\section*{Lateral depletion length above exposed silicon}

\subsection*{Statement}

An etchant that diffuses along a shallow gas gap of height $h$, and is consumed on the wafer that forms the floor of the gap, is depleted over the length
\begin{equation}
l=\sqrt{\frac{4Dh}{f s v}} .
\label{eq:length}
\end{equation}
Here $D$ is the diffusion coefficient of the etchant in the gap, $f$ is the fraction of the wafer area on which silicon is exposed, and $s$ is the reaction probability per impact on exposed silicon. The speed $v=\sqrt{8k_BT/(\pi m)}$ is the mean thermal speed of etchant molecules of mass $m$ at temperature $T$.

Over a long, uniformly patterned strip $|x|\le W$ whose two edges are held at the same etchant density, the steady etch rate of the exposed silicon is
\begin{equation}
\frac{R(x)}{R_{\mathrm{edge}}}=\frac{\cosh(x/l)}{\cosh(W/l)} ,
\label{eq:profile}
\end{equation}
where $R_{\mathrm{edge}}$ is the rate at $x=\pm W$. The gap is called shallow when the number
\begin{equation}
\varepsilon=\frac{f s v h}{4D}=\frac{h^2}{l^2}
\label{eq:eps}
\end{equation}
is small compared with one, and Eq.~\eqref{eq:profile} is the limit $\varepsilon\to0$ at fixed $x/l$ and $W/l$. For a gap of finite height in which Fick's law holds, the departure from this limit obeys
\begin{equation}
\left|\frac{R(x)}{R_{\mathrm{edge}}}-\frac{\cosh(x/l)}{\cosh(W/l)}\right|<\frac{\varepsilon}{3}
\label{eq:bound}
\end{equation}
at every point of the strip and for every half-width.

The first derivation below solves the diffusion equation in the cross-section of the gap and proves Eqs.~\eqref{eq:length}, \eqref{eq:profile} and \eqref{eq:bound}. The second obtains Eqs.~\eqref{eq:length} and \eqref{eq:profile} from the survival probability of a single molecule.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The wafer lies in the plane $z=0$ and a lid lies at $z=h$. Nothing varies along the strip. The recession of the silicon is taken to change neither $h$ nor $f$.
\item The etchant is dilute in a carrier gas that is at rest and has uniform temperature and pressure. The coefficient $D$ is constant, there is no reaction in the gas, and the reaction products affect neither transport nor etching.
\item A gas of number density $n$ delivers $nv/4$ impacts per unit area and time. The probability $s$ is defined with respect to this flux, with $n$ taken next to the wafer, and is independent of density, position and time. The mask and the lid consume no etchant.
\item The pattern is replaced by its area average, so that neighbouring open and masked areas see the same density.
\item The state is steady, and the density equals $n_e$ over the whole height of the two edges $x=\pm W$.
\end{enumerate}

By premises 3 and 4 the wafer consumes $\kappa n$ molecules per unit area and time, where
\begin{equation}
\kappa=\frac{f s v}{4},\qquad \varepsilon=\frac{\kappa h}{D},\qquad l^2=\frac{Dh}{\kappa}.
\label{eq:kappa}
\end{equation}
Let $\nu$ etchant molecules remove one silicon atom; for the model reaction $2\,\mathrm{XeF_2}+\mathrm{Si}\to\mathrm{SiF_4}+2\,\mathrm{Xe}$, $\nu=2$. With $\rho$ the number density of atoms in the solid, the exposed surface recedes at the speed
\begin{equation}
R(x)=\frac{s v\,n(x,0)}{4\nu\rho},\qquad\text{so that}\qquad
\frac{R(x)}{R_{\mathrm{edge}}}=\frac{n(x,0)}{n_e}.
\label{eq:rate}
\end{equation}
Both derivations therefore have to find the density next to the wafer.

\subsection*{First derivation: modes of the diffusion equation}

\paragraph{Boundary-value problem.}
Fick's law gives the flux $-D\nabla n$, and in the steady state its divergence vanishes:
\begin{equation}
\frac{\partial^2 n}{\partial x^2}+\frac{\partial^2 n}{\partial z^2}=0 .
\label{eq:laplace}
\end{equation}
No flux crosses the lid. At the wafer the downward flux $D\,\partial n/\partial z$ equals the consumption. The boundary conditions are thus
\begin{equation}
\left.\frac{\partial n}{\partial z}\right|_{z=h}=0,\qquad
D\left.\frac{\partial n}{\partial z}\right|_{z=0}=\kappa\,n(x,0),\qquad
n(\pm W,z)=n_e .
\label{eq:bc}
\end{equation}
The solution is unique. For the difference $u$ of two solutions, Green's identity gives $D\iint|\nabla u|^2\,dx\,dz+\kappa\int u(x,0)^2\,dx=0$, and both terms are non-negative, so $u=0$.

\paragraph{Separation of variables.}
Write $\zeta=1-z/h$, so that $\zeta=0$ at the lid and $\zeta=1$ at the wafer. The product $\cos(\theta\zeta)\cosh(\theta x/h)$ solves Eq.~\eqref{eq:laplace}, is even in $x$ and satisfies the condition at the lid for any $\theta$. The condition at the wafer requires $(D\theta/h)\sin\theta=\kappa\cos\theta$, that is
\begin{equation}
\theta\tan\theta=\varepsilon .
\label{eq:eigen}
\end{equation}
On each interval $j\pi<\theta<j\pi+\pi/2$, with $j=0,1,2,\dots$, the left side rises from zero to infinity, and between these intervals it is negative. Each interval therefore contains one root $\theta_j$. The functions $\cos(\theta_j\zeta)$ are the eigenfunctions of a regular Sturm--Liouville problem whose eigenvalues $\theta_j^2$ are positive for $\varepsilon>0$. They form a complete orthogonal set on $0\le\zeta\le1$.

The uniform edge density is expanded as $1=\sum_j c_j\cos(\theta_j\zeta)$. Orthogonality gives
\begin{equation}
c_j=\frac{\int_0^1\cos(\theta_j\zeta)\,d\zeta}{\int_0^1\cos^2(\theta_j\zeta)\,d\zeta}
=\frac{2\sin\theta_j}{\theta_j+\sin\theta_j\cos\theta_j}.
\label{eq:coeff}
\end{equation}
Define the profile function and the decay length of mode $j$ by
\begin{equation}
F(x;\lambda)=\frac{\cosh(x/\lambda)}{\cosh(W/\lambda)},\qquad l_j=\frac{h}{\theta_j}.
\label{eq:F}
\end{equation}
Since $F(\pm W;\lambda)=1$, the solution of Eqs.~\eqref{eq:laplace} and \eqref{eq:bc} is
\begin{equation}
n(x,z)=n_e\sum_{j=0}^{\infty}c_j\cos(\theta_j\zeta)\,F(x;l_j).
\label{eq:field}
\end{equation}

\paragraph{Weights at the wafer.}
Set $\zeta=1$ and use $\sin\theta_j\cos\theta_j=\varepsilon\theta_j/(\theta_j^2+\varepsilon^2)$, which follows from Eq.~\eqref{eq:eigen}. Equation~\eqref{eq:rate} becomes
\begin{equation}
\frac{R(x)}{R_{\mathrm{edge}}}=\sum_{j=0}^{\infty}w_jF(x;l_j),\qquad
w_j=c_j\cos\theta_j=\frac{2\varepsilon}{\theta_j^2+\varepsilon^2+\varepsilon}.
\label{eq:series}
\end{equation}
All weights are positive. They add up to one, because the Sturm--Liouville expansion of a smooth function converges to that function also at an end point with a condition of the mixed type in Eq.~\eqref{eq:bc}. For $j\ge1$ the root exceeds $j\pi$, so the higher modes together carry the weight
\begin{equation}
1-w_0=\sum_{j=1}^{\infty}w_j<\frac{2\varepsilon}{\pi^2}\sum_{j=1}^{\infty}\frac{1}{j^2}=\frac{\varepsilon}{3}.
\label{eq:tail}
\end{equation}

\paragraph{Length of the lowest mode.}
Equation~\eqref{eq:eigen} can be written $1/\varepsilon=\cot\theta_0/\theta_0$. Subtracting this from $1/\theta_0^2$ and multiplying by $h^2$ gives
\begin{equation}
l_0^2=l^2+h^2g(\theta_0),\qquad
g(\theta)=\frac{1-\theta\cot\theta}{\theta^2}=\sum_{p=1}^{\infty}\frac{2}{p^2\pi^2-\theta^2},
\label{eq:l0}
\end{equation}
where $l^2=h^2/\varepsilon=4Dh/(fsv)$ and the sum is the partial-fraction expansion of the cotangent. Every term of the sum increases with $\theta$ on $0<\theta<\pi/2$. The function $g$ therefore rises from $g(0)=1/3$ to $g(\pi/2)=4/\pi^2$, and
\begin{equation}
l^2+\frac{h^2}{3}<l_0^2<l^2+\frac{4h^2}{\pi^2}.
\label{eq:bracket}
\end{equation}
As $\varepsilon\to0$, Eq.~\eqref{eq:bracket} gives $l_0/l\to1$ and Eq.~\eqref{eq:tail} gives $w_0\to1$. Because $0<F\le1$ within the strip, the series \eqref{eq:series} reduces to $F(x;l)$. This proves Eqs.~\eqref{eq:length} and \eqref{eq:profile}.

\paragraph{Bound at finite height.}
Put $a=W/\lambda$, $b=|x|/\lambda$ and $d=a-b\ge0$. The inequality $\cosh(b+d)\ge\cosh b\cosh d$ and differentiation of Eq.~\eqref{eq:F} give
\begin{equation}
F\le\frac{1}{\cosh d},\qquad
\lambda\frac{\partial F}{\partial\lambda}=F\,(a\tanh a-b\tanh b).
\label{eq:dF}
\end{equation}
The derivative of $y\tanh y$ is $\tanh y+y/\cosh^2y$. For $y\ge0$ it lies between $0$ and $3/2$, since $\cosh^2y\ge1+y^2\ge2y$. The bracket in Eq.~\eqref{eq:dF} therefore lies between $0$ and $3d/2$, and with $d<\cosh d$ it follows that $0\le\lambda\,\partial F/\partial\lambda<3/2$. Equation~\eqref{eq:bracket} implies $\ln(l_0/l)<2\varepsilon/\pi^2$. Integration over $\ln\lambda$ from $l$ to $l_0$ then yields
\begin{equation}
0\le F(x;l_0)-F(x;l)<\frac{3\varepsilon}{\pi^2}<\frac{\varepsilon}{3}.
\label{eq:first}
\end{equation}
Since $F$ does not decrease with $\lambda$, and $l_j<l_0$ for $j\ge1$, Eqs.~\eqref{eq:series} and \eqref{eq:tail} give
\begin{equation}
0\le F(x;l_0)-\frac{R(x)}{R_{\mathrm{edge}}}
=\sum_{j=1}^{\infty}w_j\bigl[F(x;l_0)-F(x;l_j)\bigr]<\frac{\varepsilon}{3}.
\label{eq:second}
\end{equation}
Both $F(x;l)$ and $R(x)/R_{\mathrm{edge}}$ thus lie less than $\varepsilon/3$ below $F(x;l_0)$ and not above it. They differ from each other by less than $\varepsilon/3$, which is Eq.~\eqref{eq:bound}.

\subsection*{Second derivation: survival of a wandering molecule}

\paragraph{Lifetime.}
Take the etchant to be mixed over the height of the gap, so that its density is a function $n(x)$. A column of small base area $A$ holds $nAh$ molecules, and its floor receives $nvA/4$ impacts per unit time. Each molecule therefore strikes the wafer with the mean frequency $v/(4h)$. A fraction $f$ of the impacts falls on silicon, and a fraction $s$ of those ends in reaction. The reaction rate per molecule is
\begin{equation}
\frac{1}{\tau}=\frac{f s v}{4h}.
\label{eq:tau}
\end{equation}
Reaction is taken to be a Poisson event with this rate, independent of the lateral path. A molecule that spends a time $t$ above the strip then survives with probability $e^{-t/\tau}$.

\paragraph{Lateral motion.}
The lateral position $X_t$ of a molecule is taken to be a Brownian motion. Its path is continuous, its displacements in separate time intervals are independent, and the displacement $\xi$ during a time $t$ has the probability density
\begin{equation}
G(\xi,t)=\frac{1}{\sqrt{4\pi Dt}}\exp\left(-\frac{\xi^2}{4Dt}\right).
\label{eq:gauss}
\end{equation}
In this derivation $D$ is defined by the variance $\langle\xi^2\rangle=2Dt$, with angle brackets denoting an average over paths.

\paragraph{Density as a survival probability.}
Consider a population of independent walkers of uniform density $n_e$ on the whole $x$ axis. Each carries a label, fresh or spent, that has no effect on its motion. Inside the strip a fresh walker becomes spent at the rate $1/\tau$. Any walker that touches an edge, or is outside the strip, is labelled fresh. The fresh walkers then have the density $n_e$ at the edges, move according to Eq.~\eqref{eq:gauss} and disappear inside the strip at the rate \eqref{eq:tau}. Their density is therefore the etchant density $n(x)$, while fresh and spent walkers together keep the density $n_e$.

A walker found at $x$ is fresh if it has not reacted during the time $t_*$ since it last touched an edge. To find the distribution of $t_*$, follow its path backwards. The total density is uniform and $G(\xi,t)=G(-\xi,t)$, so any sequence of positions has the same probability as the reversed sequence. The backward path is thus itself a Brownian motion that starts at $x$, and $t_*$ is distributed as the time at which such a motion first reaches $+W$ or $-W$. Averaging the survival probability over these paths gives
\begin{equation}
\frac{n(x)}{n_e}=\bigl\langle e^{-t_*/\tau}\bigr\rangle_x ,
\label{eq:survival}
\end{equation}
where the subscript marks the starting point.

\paragraph{A quantity with constant mean.}
Completing the square in the Gaussian integral gives $\langle e^{\pm\xi/\lambda}\rangle=e^{Dt/\lambda^2}$ for any length $\lambda$. For a step that starts at $X$, the half-sum of the two exponentials obeys
\begin{equation}
\Bigl\langle\cosh\frac{X+\xi}{\lambda}\Bigr\rangle=e^{Dt/\lambda^2}\cosh\frac{X}{\lambda}.
\label{eq:growth}
\end{equation}
Now form the random quantity
\begin{equation}
M_t=e^{-t/\tau}\cosh\frac{X_t}{\lambda}.
\label{eq:M}
\end{equation}
Given the path up to time $t$, the expected value of $M_{t+\Delta t}$ is $M_t\exp[(D/\lambda^2-1/\tau)\Delta t]$, by Eq.~\eqref{eq:growth} and the independence of the steps. The growth caused by spreading cancels the decay caused by reaction when $\lambda$ takes the value
\begin{equation}
\lambda=\sqrt{D\tau}=\sqrt{\frac{4Dh}{f s v}}=l .
\label{eq:Dtau}
\end{equation}
With this choice $M_t$ is a martingale: its expected future value equals its present value.

\paragraph{Stopping at the edge.}
The optional stopping theorem states that a continuous martingale has the same mean at a stopping time as at the start, provided that this time is finite with probability one and the martingale is bounded up to it. Both conditions hold for $t_*$. By Eq.~\eqref{eq:gauss}, the probability that the walker has not left the strip by time $t$ is at most $2W/\sqrt{4\pi Dt}$, which tends to zero. Up to the time $t_*$ the walker has $|X_t|\le W$, so $0<M_t\le\cosh(W/l)$.

At the start $M_0=\cosh(x/l)$. At the time $t_*$ the walker is at $+W$ or at $-W$, and the hyperbolic cosine has the same value at both. The theorem therefore gives
\begin{equation}
\cosh\frac{x}{l}=\cosh\frac{W}{l}\,\bigl\langle e^{-t_*/\tau}\bigr\rangle_x .
\label{eq:stop}
\end{equation}
Inserting Eq.~\eqref{eq:survival} and using Eq.~\eqref{eq:rate} gives Eq.~\eqref{eq:profile}, with the length \eqref{eq:length} supplied by Eq.~\eqref{eq:Dtau}.

The same picture gives $l$ a meaning for a single molecule. Above an unbounded patterned wafer the time to reaction has the density $e^{-t/\tau}/\tau$, so the mean square displacement along $x$ at the moment of reaction is
\begin{equation}
\int_0^\infty 2Dt\,e^{-t/\tau}\,\frac{dt}{\tau}=2l^2 .
\label{eq:msd}
\end{equation}

\subsection*{What each route assumes}

\paragraph{Both routes.}
Both rest on the five premises, and so share the impact flux $nv/4$, the averaged pattern and the fixed edge density. Both need consumption to be proportional to density. In the first route this makes the boundary conditions linear and allows modes to be added. In the second it makes the fate of one molecule independent of the others. The ratio $R(x)/R_{\mathrm{edge}}$ is in consequence independent of $n_e$.

\paragraph{The mode expansion.}
The first route treats the gas as a continuum on the scale of $h$. It applies Fick's law, with the same $D$ along and across the gap, right down to the wafer. It makes no assumption about the vertical profile or the size of $\varepsilon$, and Eq.~\eqref{eq:series} holds for any gap height under these premises. Vertical mixing is a result: in the lowest mode the density at the wafer is $\cos\theta_0$ times that at the lid, and $\theta_0^2<\varepsilon$ by Eq.~\eqref{eq:eigen}, so this factor tends to one in a shallow gap.

\paragraph{The survival argument.}
The second route uses no differential equation for the density and no law of vertical transport. It assumes Brownian lateral motion, which is reversible in time, and it takes vertical mixing as a premise by assigning one reaction rate to every molecule regardless of its history. The height enters through the ratio of volume to floor area in Eq.~\eqref{eq:tau}. This route accordingly yields the shallow-gap result without a correction for finite height.

\paragraph{The link between them.}
The ratio of the vertical diffusion time $h^2/D$ to the lifetime is
\begin{equation}
\frac{h^2/D}{\tau}=\frac{f s v h}{4D}=\varepsilon .
\label{eq:link}
\end{equation}
The limit taken in the first route is thus the one in which a molecule crosses the gap many times before it reacts, as the second route supposes. Dividing Eq.~\eqref{eq:l0} by $D$ shows that the lowest mode has the effective lifetime $l_0^2/D=\tau+g(\theta_0)\,h^2/D$, the sum of the reaction time and a time for diffusion to the wafer. For $\varepsilon\to\infty$ the second term dominates: $\theta_0\to\pi/2$ and $l_0\to2h/\pi$, whereas Eq.~\eqref{eq:length} gives $l/h\to0$. The shallow-gap condition is therefore necessary for $l$ to be the decay length.

\subsection*{Consequences for a shallow gap}

By Eq.~\eqref{eq:profile}, the rate at the centre and the rate averaged over the strip are
\begin{equation}
\frac{R(0)}{R_{\mathrm{edge}}}=\frac{1}{\cosh(W/l)},\qquad
\frac{\bar R}{R_{\mathrm{edge}}}=\frac{l}{W}\tanh\frac{W}{l}.
\label{eq:mean}
\end{equation}
Per unit length, the strip consumes $2\kappa n_e l\tanh(W/l)$ molecules in unit time. The diffusive supply through its two edges is $2(Dhn_e/l)\tanh(W/l)$, and the two are equal by Eq.~\eqref{eq:kappa}. For $W\gg l$ the total consumption tends to $2\kappa n_el$, that of two undepleted bands of width $l$.

In the limit $\varepsilon\to0$, the centre rate falls short of the edge rate by no more than a fraction $\delta$ if
\begin{equation}
W\le W_\delta=l\,\operatorname{arcosh}\frac{1}{1-\delta}.
\label{eq:tolerance}
\end{equation}
At fixed $D$, $s$ and $v$, this half-width scales as $\sqrt{h/f}$. At finite height, the shortfall for $W\le W_\delta$ is less than $\delta+\varepsilon/3$, by Eq.~\eqref{eq:bound}.

The hyperbolic cosine belongs to the strip. For a circular region, let the walker move in both lateral directions, with position vector $\mathbf X_t$. The quantity $e^{-t/\tau}\exp(\mathbf e\cdot\mathbf X_t/l)$ is a martingale for every unit vector $\mathbf e$ in the plane. Its average over the directions of $\mathbf e$ is $e^{-t/\tau}I_0(|\mathbf X_t|/l)$, where $I_0$ is the modified Bessel function of order zero. Stopping at a rim of radius $W$ gives, at distance $r$ from the centre,
\begin{equation}
\frac{R(r)}{R_{\mathrm{edge}}}=\frac{I_0(r/l)}{I_0(W/l)},
\label{eq:disc}
\end{equation}
with the same length $l$.

\subsection*{Bare silicon under a XeF$_2$ gap}

Take bare silicon, with $f$ equal to 1, under a gap of 5 mm at 300 K. The strip has a half-width of 50 mm, and the XeF$_2$ molecule has a mass of 169.29 amu. The diffusion coefficient in the carrier gas is assumed to be 100 cm$^2$/s, and the reaction probability is assumed to be 0.002. The results that depend on these two parameters are those of the model.

The mean speed is 194 m/s and $\kappa$ is 9.69 cm/s. The lifetime $\tau$ is 51.6 ms, against a vertical diffusion time of 2.50 ms, so that $\varepsilon$ is 0.0484. Equation~\eqref{eq:length} gives a depletion length of 22.7 mm. The lowest root of Eq.~\eqref{eq:eigen} is 0.2183, which corresponds to a length $l_0$ of 22.9 mm and a weight $w_0$ of 0.9840.

The table compares Eq.~\eqref{eq:profile} with the series \eqref{eq:series}, summed over $j=0$ to $3$. By Eqs.~\eqref{eq:tail} and \eqref{eq:dF}, the omitted terms add up to less than $(\varepsilon/3)/\cosh[4\pi(W-|x|)/h]$, which is below the last printed digit at these positions.

\begin{center}
\begin{tabular}{cccc}
\hline
$x$ (mm) & $R/R_{\mathrm{edge}}$, shallow gap & $R/R_{\mathrm{edge}}$, series & series minus shallow gap\\
\hline
0 & 0.2188 & 0.2190 & $0.0002$\\
25 & 0.3651 & 0.3630 & $-0.0022$\\
45 & 0.8078 & 0.7969 & $-0.0110$\\
\hline
\end{tabular}
\end{center}

Each difference is smaller in magnitude than the bound $\varepsilon/3$, which is 0.0161. In the shallow-gap limit the mean rate over the strip is 0.443 of the edge rate. A circular region of radius 50 mm has a centre rate of 0.380 of the edge rate, higher than that at the centre of the strip.

The position $x$ runs in the figure from the centre of the strip to its edge, and the curves show the shallow-gap profile \eqref{eq:profile} for three open fractions $f$, with $h$ fixed at 5 mm, $W$ at 50 mm and the other parameters as above. Each reduction of $f$ by a factor of four doubles $l$, so the centre rate rises from 0.219 of the edge rate for bare silicon to 0.599 for $f=1/4$ and 0.866 for $f=1/16$. For bare silicon the series \eqref{eq:series}, summed over $j=0$ to $3$, is drawn as well; it follows the shallow-gap curve closely and falls slightly below it towards the edge.

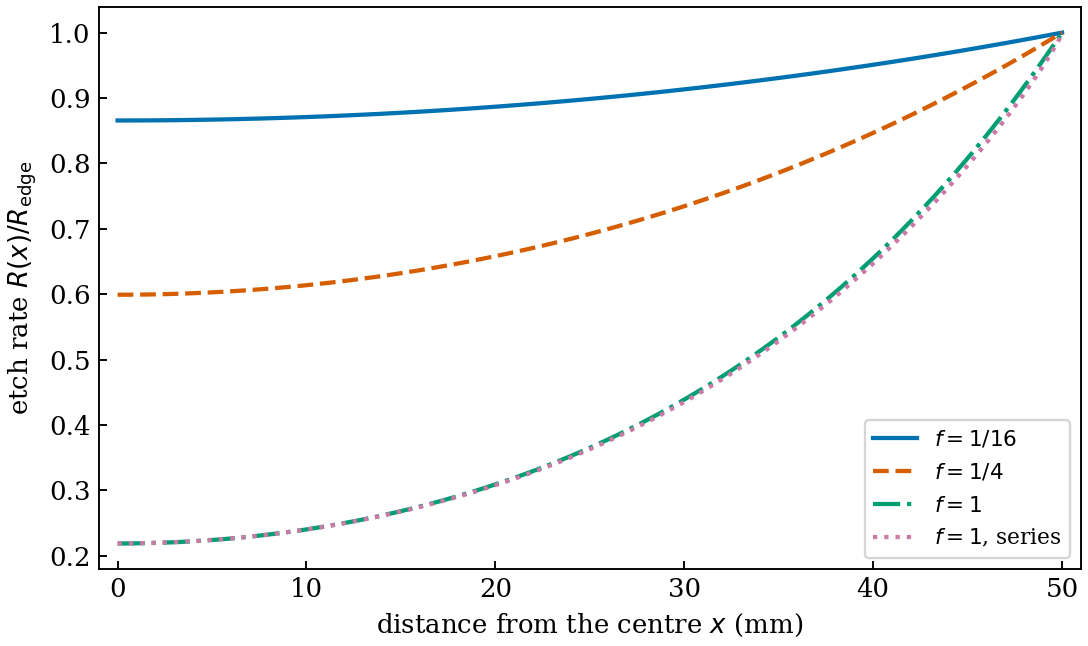

In the shallow-gap limit and for a tolerance $\delta$ of 0.05, Eq.~\eqref{eq:tolerance} limits the half-width of a bare strip to 7.34 mm. At this half-width and the given gap height, the series gives a shortfall of 0.064, which lies between $\delta$ and $\delta+\varepsilon/3$. To meet the tolerance $\delta$ in the shallow-gap limit at a half-width of 50 mm, the depletion length has to be at least 155 mm, which at the same gap height requires an open fraction of at most 0.0215.